# When does Pauli blockade measure singlet versus triplet, and when does it measure parity?

Two electrons sit in a double quantum dot, one in each dot, and the gates are set so that the charge state (0,2) lies below (1,1). One argument says that the singlet moves across while all three triplets stay blocked, so a charge detector tells singlet from triplet.

But suppose the dots have different Zeeman energies, say because the nuclear spins of a GaAs double dot produce a different field in each. Then $T_0$ mixes with the singlet and should escape too, and the detector would tell antiparallel spins from parallel ones. Which argument is right for a given exchange splitting, field difference and waiting time? I would like to see the escape rate of $T_0$ derived, with the conditions under which it holds.

---

## Answer

Let the (1,1) singlet lie $J$ from $T_0$ and decay to (0,2) at the rate $G$, and let the Zeeman energies differ by $D$. If $\hbar G$ is much smaller than the level splitting $\sqrt{J^2+D^2}$, the $T_0$-like eigenstate escapes at the rate

$$\Gamma_T=\frac G2\left(1-\frac{J}{\sqrt{J^2+D^2}}\right).$$

The detector measures parity when the wait is long compared with $1/\Gamma_T$ and short compared with the lifetime $T_1$ of the polarised triplets. It tells singlet from triplet when $D\ll J$ and the wait is long compared with $1/G$ but short compared with both $1/\Gamma_T$ and $T_1$. Here is the derivation.

### Premises and conventions

**1. States.** The (1,1) charge configuration has four spin states, with the left spin written first:

$$|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad |T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},$$

and the polarised triplets $|T_+\rangle=|{\uparrow\uparrow}\rangle$ and $|T_-\rangle=|{\downarrow\downarrow}\rangle$. Parallel spins are called even, antiparallel spins odd. In (0,2) we keep one state, the singlet $|02\rangle$, and take the (0,2) triplets to be energetically out of reach.

**2. Hamiltonian.** During the wait the (1,1) states are governed by the constant Hamiltonian

$$H=J\,|S\rangle\langle S|+E_L s_z^L+E_R s_z^R ,$$

where each $s_z$ has eigenvalues $\pm\tfrac12$. The full difference of the Zeeman splittings is $D=E_L-E_R$, and their mean is $\bar E$. We take $J>0$ and $D>0$; step 4 shows that the rates do not depend on these signs. Tunnelling enters through $J$ and the rate $G$ of the next premise, both taken at the gate setting used for readout.

**3. Escape.** The singlet decays to $|02\rangle$ by a memoryless process that conserves spin, with population decay rate $G$. The energy released is taken to be large compared with $k_BT$, so that there is no return, and large compared with $J$ and $D$, so that a single $G$ serves for both odd levels.

**4. Lifetime of the blockade.** A second memoryless process, which does not conserve spin, empties each of the four (1,1) states into (0,2) at the same rate $1/T_1$. The model contains no further relaxation or dephasing.

**5. Detector.** After a wait $t$, an ideal detector reports whether the charge is still in (1,1), an outcome we call "blocked".

**6. Slow decay.** With $\Omega=\sqrt{J^2+D^2}$, we require $\hbar G\ll\Omega$.

### Step 1: the field difference couples the two odd states

Split the Zeeman term into a mean and a difference:

$$E_Ls_z^L+E_Rs_z^R=\bar E\,(s_z^L+s_z^R)+\frac D2\,(s_z^L-s_z^R).$$

The first operator gives $\pm\bar E$ on $T_\pm$ and zero on the odd states. The operator $s_z^L-s_z^R$ gives zero on $T_\pm$, $+1$ on $|{\uparrow\downarrow}\rangle$ and $-1$ on $|{\downarrow\uparrow}\rangle$. It therefore reverses the relative sign in the odd superpositions, turning $S$ into $T_0$ and $T_0$ into $S$.

So $T_\pm$ are eigenstates of $H$, and in the basis $(S,T_0)$ the odd block is

$$H_{\rm odd}=\begin{pmatrix}J&D/2\\ D/2&0\end{pmatrix}.\tag{1}$$

### Step 2: the probability of staying blocked

Memoryless decay is described by the Lindblad equation,

$$\dot\rho=-\frac i\hbar[H,\rho]+\sum_k\left(L_k\rho L_k^\dagger-\tfrac12\{L_k^\dagger L_k,\rho\}\right).$$

Premise 3 supplies the jump operator $\sqrt G\,|02\rangle\langle S|$. Premise 4 supplies four more, $T_1^{-1/2}|02\rangle\langle n|$, one for each (1,1) basis state $n$.

Now restrict the equation to the (1,1) subspace. Every term $L_k\rho L_k^\dagger$ is proportional to $|02\rangle\langle02|$ and drops out. The sum of the $L_k^\dagger L_k$ is $G|S\rangle\langle S|$ plus $1/T_1$ times the identity. The (1,1) part of the density matrix thus obeys the closed equation

$$\dot\rho=-\frac i\hbar\left(K\rho-\rho K^\dagger\right)-\frac{\rho}{T_1},\qquad K=H-\frac{i\hbar G}{2}|S\rangle\langle S| .$$

With $U=e^{-iKt/\hbar}$, the solution is $\rho(t)=e^{-t/T_1}U\rho(0)U^\dagger$, as differentiation confirms. Its trace is the probability of the outcome "blocked":

$$P(t)={\rm Tr}\,[\rho(0)M(t)],\qquad M(t)=e^{-t/T_1}\,U^\dagger U .\tag{2}$$

The operator $M(t)$ specifies what the detector measures, for any initial spin state.

An eigenvector of $K$ with eigenvalue $\lambda$ acquires the factor $e^{-i\lambda t/\hbar}$. Its probability therefore decays at the rate $-2\,{\rm Im}\,\lambda/\hbar$, in addition to the common rate $1/T_1$. The polarised triplets have the real eigenvalues $\pm\bar E$, so they stay blocked with probability $e^{-t/T_1}$, and $T_1$ is their lifetime. It remains to find the two odd eigenvalues.

### Step 3: the two escape rates

Define a mixing angle between $0$ and $\pi/2$ by $\cos\theta=J/\Omega$ and $\sin\theta=D/\Omega$. Then (1) becomes

$$H_{\rm odd}=\frac J2+\frac\Omega2\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.$$

By the angle subtraction formulas, the last matrix has the eigenvector $(\cos\frac\theta2,\sin\frac\theta2)$ with eigenvalue $+1$ and the eigenvector $(-\sin\frac\theta2,\cos\frac\theta2)$ with eigenvalue $-1$. The singlet-like and $T_0$-like eigenstates are therefore

$$|\tilde S\rangle=\cos\tfrac\theta2\,|S\rangle+\sin\tfrac\theta2\,|T_0\rangle,\qquad |\tilde T\rangle=-\sin\tfrac\theta2\,|S\rangle+\cos\tfrac\theta2\,|T_0\rangle ,$$

with energies $(J+\Omega)/2$ and $(J-\Omega)/2$. Their splitting is $\Omega$.

By premise 6 the decay term in $K$ is small compared with this splitting, so non-degenerate perturbation theory applies. To first order, the eigenvalue of a state $n$ shifts by $-\tfrac{i}{2}\hbar G\,|\langle S|n\rangle|^2$. Each eigenstate thus escapes at $G$ times its singlet weight. The half-angle formula $\sin^2\frac\theta2=\frac12(1-\cos\theta)$ and its partner for the cosine give

$$\boxed{\;\Gamma_T=\frac G2\left(1-\frac J\Omega\right),\qquad \Gamma_S=\frac G2\left(1+\frac J\Omega\right).\;}\tag{3}$$

The rates add up to $G$, and $\Gamma_T$ is the smaller one. At fixed $J$ it increases with $D$, because $\Omega$ does. Using $(\Omega-J)(\Omega+J)=D^2$ and $\Omega\ge J$, we can also write

$$\Gamma_T=\frac{G D^2}{2\Omega(\Omega+J)}\le\frac{GD^2}{4J^2}.\tag{4}$$

For $D\ll J$ the rate approaches this bound, and the eigenstates approach $S$ and $T_0$. For $D\gg J$ the eigenstates approach $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$. Each of these is half singlet, and both rates approach $G/2$.

We will also need the Zeeman difference that produces a prescribed rate $\Gamma_T=pG$. Equation (3) gives $J/\Omega=1-2p$, hence $D^2/J^2=(1-2p)^{-2}-1$, or

$$D=J\,\frac{2\sqrt{p(1-p)}}{1-2p},\qquad 0<p<\tfrac12 .\tag{5}$$

### Step 4: the correction to the rates

The eigenvalues can be found without perturbation theory, which shows what premise 6 leaves out. Put $z=J-i\hbar G/2$. The odd block of $K$ is (1) with $J$ replaced by $z$, so its characteristic equation and roots are

$$\lambda(\lambda-z)=\frac{D^2}{4},\qquad \lambda_\pm=\frac{z\pm f(z)}{2},\qquad f(z)=\sqrt{z^2+D^2}.$$

We choose the branch with $f(J)=\Omega$, so that $\lambda_-$ belongs to the $T_0$-like state.

The equation contains $D$ through its square. Reversing the sign of $J$ sends $z$ to $-z^*$ and each root $\lambda$ to $-\lambda^*$, which has the same imaginary part. The rates therefore do not depend on either sign, and $J$ in (3) is the distance between singlet and $T_0$, whichever lies higher.

The full rate of the $T_0$-like mode is

$$\Gamma_T^{\rm full}=-\frac2\hbar\,{\rm Im}\,\lambda_-=\frac G2+\frac1\hbar\,{\rm Im}\,f\!\left(J-\frac{i\hbar G}{2}\right).$$

Expand $f$ about $J$. The branch points $\pm iD$ lie at the distance $\Omega$ from $J$, so the series converges for $\hbar G<2\Omega$. The derivatives at $J$ are real and the increment is imaginary, so the imaginary part comes from the odd orders. With $f'(J)=J/\Omega$ and $f'''(J)=-3JD^2/\Omega^5$,

$${\rm Im}\,f=-\frac{\hbar G J}{2\Omega}-\frac{(\hbar G)^3JD^2}{16\,\Omega^5}+\dots$$

The first term reproduces (3). Dividing the second by (4) gives the relative correction:

$$\Gamma_T^{\rm full}=\Gamma_T\left[1-\frac{(\hbar G)^2J(\Omega+J)}{8\,\Omega^4}+\dots\right].\tag{6}$$

Since $J(\Omega+J)\le2\Omega^2$, this leading correction is at most $(\hbar G/2\Omega)^2$ in size, for any ratio $D/J$. Because $\lambda_++\lambda_-=z$, the two full rates still add up to $G$. The faster rate thus has the opposite absolute correction and a smaller relative one.

### Step 5: what the detector measures

To build $M(t)$ we also need the eigenvectors of $K$. The decay term has the off-diagonal element

$$\langle\tilde S|K|\tilde T\rangle=\frac{i\hbar G}{2}\sin\tfrac\theta2\cos\tfrac\theta2=\frac{i\hbar G D}{4\Omega}.$$

Dividing by the splitting shows that the eigenvectors differ from $\tilde S$ and $\tilde T$ by an admixture of amplitude $\eta=\hbar GD/4\Omega^2$, which is at most $\hbar G/4\Omega$.

In the odd block, $U$ is a sum of two spectral projectors, each multiplied by its factor $e^{-i\lambda_\pm t/\hbar}$. These factors have modulus at most 1, so replacing the projectors by $|\tilde S\rangle\langle\tilde S|$ and $|\tilde T\rangle\langle\tilde T|$ makes an error of order $\eta$ that does not grow with time. Likewise, a small relative error $\delta$ in a rate $\Gamma$ changes $e^{-\Gamma t}$ by $\delta\,\Gamma t\,e^{-\Gamma t}$ to first order, which is at most $\delta/e$.

The two new projectors are orthogonal, so the oscillating phases cancel in $U^\dagger U$. To leading order in $\hbar G/\Omega$, equation (2) becomes

$$M(t)=e^{-t/T_1}\left[\Pi_{\rm even}+e^{-\Gamma_Tt}\,|\tilde T\rangle\langle\tilde T|+e^{-\Gamma_St}\,|\tilde S\rangle\langle\tilde S|\right],\tag{7}$$

where

$$\Pi_{\rm even}=|T_+\rangle\langle T_+|+|T_-\rangle\langle T_-|=\tfrac12\left(1+4s_z^Ls_z^R\right).$$

Your two arguments are two limits of (7), both with $t\ll T_1$.

**Singlet-triplet readout.** For $1/\Gamma_S\ll t\ll1/\Gamma_T$, the singlet-like state has left and the other three remain, so $M\approx1-|\tilde S\rangle\langle\tilde S|$. Such times exist when the ratio $\Gamma_S/\Gamma_T=(\Omega+J)^2/D^2$ is large, which means $D\ll J$. In that case $\tilde S$ is close to $S$, and the detector tells singlet from triplet.

**Parity readout.** For

$$\boxed{\;\frac1{\Gamma_T}\ll t\ll T_1\;}\tag{8}$$

both odd states have left, since $\Gamma_S>\Gamma_T$, while the even states remain. Then $M\approx\Pi_{\rm even}$. This projector does not contain $\theta$: every odd superposition escapes, whatever the ratio $D/J$, provided (8) can be met.

### Step 6: the crossover

To compare the two readouts at an arbitrary wait, define a contrast for each. It is the smallest blocking probability among the states that should stay, minus the largest among those that should leave. This equals one minus the sum of the two worst-case errors. Since (7) is diagonal in $T_\pm$, $\tilde T$ and $\tilde S$, the extremes are reached on these states.

For singlet-triplet readout, $\tilde S$ should leave and the worst of the states that should stay is $\tilde T$. For parity readout, $T_\pm$ should stay and the worst of the states that should leave is again $\tilde T$. Hence

$$C_{ST}=e^{-t/T_1}\left(e^{-\Gamma_Tt}-e^{-\Gamma_St}\right),\qquad C_P=e^{-t/T_1}\left(1-e^{-\Gamma_Tt}\right).\tag{9}$$

The difference $C_{ST}-C_P$ has the sign of

$$w(t)=2e^{-\Gamma_Tt}-1-e^{-\Gamma_St}.$$

This function starts at $w(0)=0$ and tends to $-1$. Its derivative is

$$w'(t)=e^{-\Gamma_Tt}\left[\Gamma_S\,e^{-(\Gamma_S-\Gamma_T)t}-2\Gamma_T\right],$$

and the bracket decreases monotonically to a negative value. If $\Gamma_S>2\Gamma_T$, then $w$ rises, turns once and crosses zero at a single time $t_\times>0$. Otherwise $w$ is negative for all $t>0$.

By (3), $\Gamma_S>2\Gamma_T$ means $J/\Omega>1/3$, that is, $D<2\sqrt2\,J$. Below this Zeeman difference, short waits favour singlet-triplet readout and long waits favour parity. Above it, the parity contrast is the larger at every wait.

Taking the logarithm of $w(t_\times)=0$ gives

$$\Gamma_Tt_\times=\ln2-\ln\left(1+e^{-\Gamma_St_\times}\right).$$

For $\Gamma_S\gg\Gamma_T$ the last term is of order $2^{-\Gamma_S/\Gamma_T}$, so

$$t_\times\approx\frac{\ln2}{\Gamma_T}.\tag{10}$$

The crossover comes when half of the $T_0$-like population has escaped through its singlet component. It does not depend on $T_1$, which multiplies both contrasts by the same factor.

### Step 7: the parity window and the best wait

Condition (8) can be made quantitative by allowing each of the two errors to be at most some $\varepsilon<\tfrac12$. An even state is misread with probability $1-e^{-t/T_1}$, which grows with time. An odd state is misread with probability at most $e^{-(\Gamma_T+1/T_1)t}$, which falls with time. Requiring both to be at most $\varepsilon$ gives

$$t_{\min}=\frac{\ln(1/\varepsilon)}{\Gamma_T+1/T_1}\;\le\;t\;\le\;T_1\ln\frac1{1-\varepsilon}=t_{\max}.\tag{11}$$

The window exists when $t_{\min}\le t_{\max}$, which rearranges to

$$\Gamma_T\ge\Gamma_{\min}=\frac1{T_1}\left[\frac{\ln\varepsilon}{\ln(1-\varepsilon)}-1\right].\tag{12}$$

Equation (5) with $p=\Gamma_{\min}/G$ converts this into a smallest Zeeman difference. If $G\le2\Gamma_{\min}$, no value of $D$ suffices, because $\Gamma_T<G/2$.

For the best wait, put $r=\Gamma_TT_1$ and set the derivative of $C_P$ to zero:

$$\Gamma_Te^{-\Gamma_Tt}=\frac{1-e^{-\Gamma_Tt}}{T_1}\quad\Longrightarrow\quad e^{-\Gamma_Tt}=\frac1{1+r}.$$

The contrast is positive and vanishes at $t=0$ and as $t\to\infty$, so this single stationary point is its maximum:

$$t_*=\frac{\ln(1+r)}{\Gamma_T},\qquad C_P^*=\frac{r}{1+r}\,(1+r)^{-1/r}.\tag{13}$$

For large $r$, expanding the two factors gives $1-C_P^*\approx(1+\ln r)/r$. The best parity contrast is thus fixed by one number, the ratio of the polarised-triplet lifetime to the escape time $1/\Gamma_T$.

### Step 8: a gradient that changes from shot to shot

To treat a random nuclear field, let $D$ be constant during each wait but drawn anew for each shot from a Gaussian of zero mean and standard deviation $\sigma$. Take $\hbar G\ll J$, so that premise 6 holds for every draw.

The bound (4) implies $e^{-\Gamma_Tt}\ge e^{-GtD^2/4J^2}$. The probability that the $T_0$-like state of a shot stays blocked, averaged over shots, therefore obeys

$$\bar P_T(t)\ge e^{-t/T_1}\int_{-\infty}^{\infty}\frac{e^{-D^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,e^{-GtD^2/4J^2}\,dD=\frac{e^{-t/T_1}}{\sqrt{1+G\sigma^2t/2J^2}}.\tag{14}$$

Apart from the common factor $e^{-t/T_1}$, the error now falls no faster than $t^{-1/2}$, because the shots with $D$ near zero stay blocked. Exponential suppression of this error relative to the even states requires a gradient that is kept away from zero.

### Numerical illustration: a GaAs double dot with a nuclear field gradient

Represent the nuclear spins by static effective fields along $z$ that differ by $\Delta B$ between the dots, so that $D=|g|\mu_B\Delta B$. A uniform applied field changes $\bar E$, which does not appear in (7).

The following parameters are assumed, and the results are those of this model dot:

- a g-factor of magnitude $|g|$ = 0.4;
- a splitting $J$ = 1 μeV at the readout point;
- a singlet decay rate $G$ = 10 μs⁻¹;
- a polarised-triplet lifetime $T_1$ = 1 ms.

These give $\hbar G/J$ = 0.00658, so premise 6 holds at every gradient. The leading relative correction in (6) is at most 1.1 × 10⁻⁵, and the admixture $\eta$ is at most 0.0016.

Choose a wait of $t$ = 2 μs. The table gives the escape time from (3), the two contrasts at this wait from (9), and the best wait and best parity contrast from (13).

| $\Delta B$ (mT) | $D$ (μeV) | $1/\Gamma_T$ (μs) | $C_{ST}$ | $C_P$ | $t_*$ (μs) | $C_P^*$ |
|---|---|---|---|---|---|---|
| 1 | 0.0232 | 746 | 0.995 | 0.003 | 634 | 0.304 |
| 10 | 0.232 | 7.76 | 0.771 | 0.227 | 37.8 | 0.956 |
| 30 | 0.695 | 1.12 | 0.167 | 0.831 | 7.61 | 0.991 |
| 100 | 2.32 | 0.331 | 0.002 | 0.996 | 2.66 | 0.997 |

The same wait gives singlet-triplet readout in the first row and parity readout in the last. By (10) and (5), with $p=\ln2/(Gt)$, the two contrasts are equal at $\Delta B$ = 17.0 mT.

The contrasts $C_{ST}$ and $C_P$ from (9) are plotted against $\Delta B$ at the wait $t$ = 2 μs, with $J$ = 1 μeV, $G$ = 10 μs⁻¹ and $T_1$ = 1 ms held fixed. As the gradient grows, the $T_0$-like state begins to escape within the wait, so $C_{ST}$ falls while $C_P$ rises, and the two cross near one half. The third curve, $C_P^*$ from (13), shows that parity can be read at smaller gradients if the wait is lengthened to $t_*$.

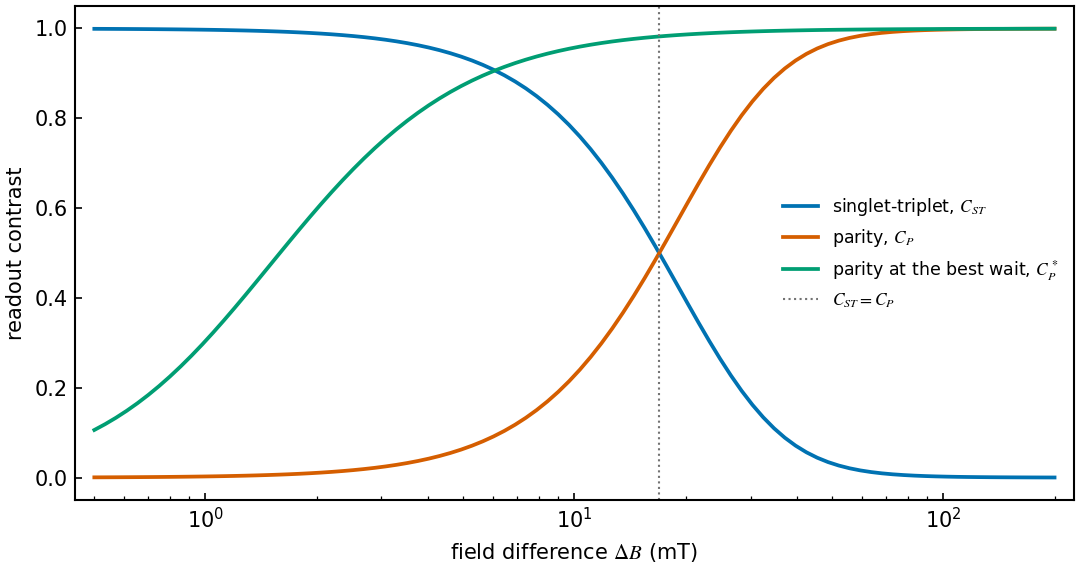

Now allow each parity error to be at most $\varepsilon$ = 0.01. The polarised triplets limit the wait to $t_{\max}$ = 10.1 μs. Equation (12) demands $\Gamma_T\ge$ 0.457 μs⁻¹, which corresponds to $\Delta B\ge$ 19.9 mT, so the first two rows have no window.

Nor does a gradient with zero mean and an assumed standard deviation of 5 mT give one. By (14), the $T_0$-like state is still blocked at $t_{\max}$ with an average probability of at least 0.77, and shorter waits leave it blocked more often.

In the third row the window opens at 5.15 μs, later than the chosen wait. In the last row, at $\Delta B$ = 100 mT, it runs from 1.53 μs to 10.1 μs and contains the chosen wait, at which the model dot measures parity with a contrast of 0.996.